\section*{One nucleus in one cell: what an etch step leaves on the oxide}

A deposition step of duration $t_d$ forms SiGe nuclei on an oxide, and an HCl etch step of duration $t_e$ then shrinks them. Two quantities describe the loss of selectivity that remains: the number of surviving nuclei per unit area, $N$, and the fraction of oxide under them, $\Theta$. A model with a single nucleus gives both in closed form.

\subsection*{The model}

Divide the oxide into equal square cells of area $A$. Each cell has one nucleation site, at its centre, and the following rules hold.

\begin{enumerate}
\item The site forms one nucleus during the deposition step. Its birth time $s$ is random and uniformly distributed between $0$ and $t_d$.
\item The nucleus starts with zero radius and grows as a hemisphere whose radius increases at the constant rate $v$.
\item During the etch step no nuclei form, and the radius decreases at the constant rate $E$ until it reaches zero. The oxide is not etched.
\item The cell side exceeds $2vt_d$, so nuclei in neighbouring cells never touch.
\end{enumerate}

The nucleation rate $J$ is the mean number of births per unit time and per unit total oxide area. One birth per cell, spread uniformly over $t_d$, gives
\begin{equation}
J=\frac{1}{A\,t_d}, \qquad\text{so}\qquad \frac{1}{A}=J\,t_d .
\end{equation}
This rate is constant throughout the deposition step.

\subsection*{Solution in closed form}

A nucleus born at time $s$ has radius $v(t_d-s)$ when deposition ends. The etch removes $Et_e$ from it. Define
\begin{equation}
R=v\,t_d-E\,t_e .
\end{equation}
The final radius is then
\begin{equation}
r(s)=\begin{cases} R-vs, & vs<R,\\ 0, & vs\ge R. \end{cases}
\end{equation}
For $R>0$, $R$ is the final radius of a nucleus born at the very start. If $R\le 0$, even that nucleus is gone, and so are all younger ones.

For $R>0$ the nucleus survives if $s<R/v$. Since $s$ is uniform on an interval of length $t_d$, the survival probability is
\begin{equation}
p=\frac{R}{v\,t_d}=1-\frac{E\,t_e}{v\,t_d}.
\end{equation}
Dividing by the cell area gives the mean density of survivors:
\begin{equation}
N=\frac{p}{A}=J\,t_d\,\frac{R}{v\,t_d}=\frac{J R}{v}.
\end{equation}

A hemisphere of radius $r$ covers an area $\pi r^2$ of oxide. Its mean over the birth time is
\begin{equation}
\langle \pi r^2\rangle=\frac{1}{t_d}\int_0^{R/v}\pi\,(R-vs)^2\,ds=\frac{\pi R^3}{3\,v\,t_d}.
\end{equation}
Dividing by $A$ again gives the mean coverage:
\begin{equation}
\Theta=\frac{\langle \pi r^2\rangle}{A}=\frac{\pi J R^3}{3v}.
\end{equation}
For $R\le 0$ both $N$ and $\Theta$ are zero.

Before the etch, $R=vt_d$, so the density is $N_0=Jt_d$ and the coverage is $\Theta_0=\pi Jv^2t_d^3/3$. The etch therefore acts on the two quantities with different powers:
\begin{equation}
\frac{N}{N_0}=p, \qquad \frac{\Theta}{\Theta_0}=p^3 .
\end{equation}
One factor $p$ in the coverage comes from the lost nuclei. The other two come from the smaller mean base area of the survivors, which is $\pi R^2/3$ instead of $\pi (vt_d)^2/3$.

\subsection*{Numbers}

The HCl etch rate $E=$ 0.3 nm/s, the growth rate $v=$ 0.2 nm/s and the nucleation rate $J=$ 10⁷ cm$^{-2}$\,s$^{-1}$ are assumed parameters, so the results below belong to the model. Deposition lasts 60 s and etching 24 s.

\begin{itemize}
\item The cell side is $\sqrt{A}=$ 408 nm. This exceeds the largest possible nucleus diameter, $2vt_d=$ 24 nm, as rule 4 requires.
\item The oldest nucleus has a radius of 12 nm after deposition. The etch removes 7.20 nm, which leaves $R=$ 4.80 nm.
\item The survival probability is $p=$ 0.400.
\item The density falls from 6.00 × 10⁸ cm$^{-2}$ to 2.40 × 10⁸ cm$^{-2}$.
\item The coverage falls from 9.05 × 10⁻⁴ to 5.79 × 10⁻⁵, a factor $p^3=$ 0.0640.
\end{itemize}

Other etch times give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_e$ (s) & $R$ (nm) & $N$ (cm$^{-2}$) & $\Theta$ \\
\hline
0 & 12 & 6.00 × 10⁸ & 9.05 × 10⁻⁴ \\
12 & 8.40 & 4.20 × 10⁸ & 3.10 × 10⁻⁴ \\
24 & 4.80 & 2.40 × 10⁸ & 5.79 × 10⁻⁵ \\
36 & 1.20 & 6.00 × 10⁷ & 9.05 × 10⁻⁷ \\
48 & −2.40 & 0 & 0 \\
\hline
\end{tabular}
\end{center}

In the last row $R$ is negative. It is then no longer a radius, and the formulas for $R>0$ must not be used: the oxide is clear.

\subsection*{Choosing the etch time}

All nuclei are removed when $R\le 0$, which requires
\begin{equation}
t_e\ge t_c=\frac{v\,t_d}{E}.
\end{equation}
Here $t_c=$ 40 s. Suppose instead that the target is a coverage reduced to a fraction $f$ of its value before the etch. Setting $p^3=f$ gives
\begin{equation}
t_e=t_c\left(1-f^{1/3}\right).
\end{equation}
For $f=$ 0.01 the etch time is 31.4 s, but a fraction $f^{1/3}=$ 0.215 of the nuclei is still present. A coverage target therefore leaves a larger fraction of the nuclei than of the covered area. 

The coverage drops steeply at first and flattens out towards $t_c$, while the density falls along a straight line and is still well above zero when the coverage target $f=$ 0.01 is reached. Plotted are $N/N_0$ and $\Theta/\Theta_0$ against the etch time $t_e$, with $t_d=$ 60 s, $v=$ 0.2 nm/s and $E=$ 0.3 nm/s held fixed.

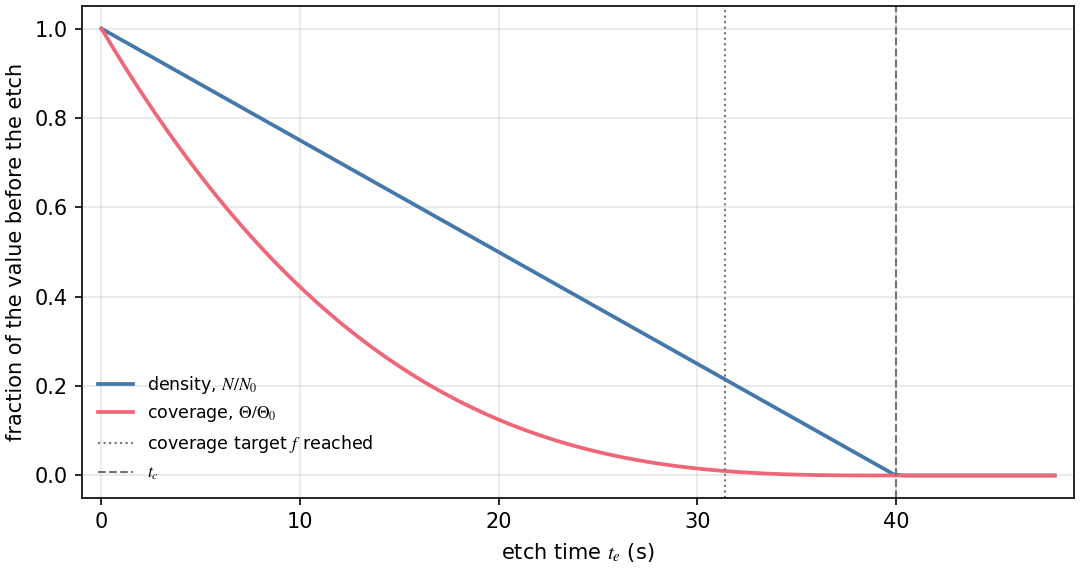

\subsection*{Comparison with the general statement}

Now drop the cells. Let nuclei form anywhere on the oxide at a constant mean rate $J$ per unit total area, and let each one grow and shrink independently by rules 2 and 3. Births between $s$ and $s+ds$ contribute $J\,ds$ nuclei per unit area, all with the final radius $r(s)$. Let $B$ be the mean sum of the base areas per unit area of oxide. For $R>0$ this gives
\begin{equation}
N=\int_0^{R/v}J\,ds=\frac{JR}{v},\qquad
B=\int_0^{R/v}J\,\pi(R-vs)^2\,ds=\frac{\pi JR^3}{3v}.
\end{equation}
These are the cell results for $N$ and $\Theta$. The single nucleus suffices because $N$ and $B$ are means of sums over nuclei, and the mean of a sum depends on the mean birth rate but not on correlations between births.

The covered fraction of the oxide equals $B$ if the bases do not overlap, as in the cells. If the births form a Poisson process, uniform over the area, the number of bases over a given point is Poisson distributed with mean $B$. The point is then covered with probability $1-e^{-B}$, which approaches $B$ in the dilute limit $B\to 0$.

Two further things depend on how the nuclei are arranged.

\textbf{Contact.} In the cells, contact is excluded. If births are independent and uniformly random over the area, two nuclei with radii $r_1$ and $r_2$ touch when their centres are closer than $r_1+r_2$. At the end of deposition both radii are uniform between $0$ and $vt_d$, so $\langle (r_1+r_2)^2\rangle=\tfrac{7}{6}(vt_d)^2$. The mean number of neighbours that a nucleus touches is
\begin{equation}
m=J\,t_d\,\pi\,\langle (r_1+r_2)^2\rangle=\frac{7}{6}\,\pi J v^2t_d^3=\frac{7}{2}\,\Theta_0 .
\end{equation}
The fraction of nuclei with any contact cannot exceed $m$, which is 0.00317 here. The dilute condition is thus $\tfrac{7}{2}\Theta_0\ll 1$, and it concerns the coverage before the etch, not the smaller one after it.

\textbf{Scatter.} Take an area of $M$ cells with independent birth times. The number of survivors is binomial, with mean $Mp$ and variance $Mp(1-p)$. For random births that form a Poisson process with the same $J$, the mean is again $Mp$ but the variance is $Mp$. With $M=$ 100, both models predict 40 survivors on average. The standard deviation is 4.90 for the cells and 6.32 for the Poisson process. The one-nucleus cell thus reproduces the mean density exactly and the mean coverage in the dilute limit, while the count in a single inspected area scatters more under Poisson nucleation.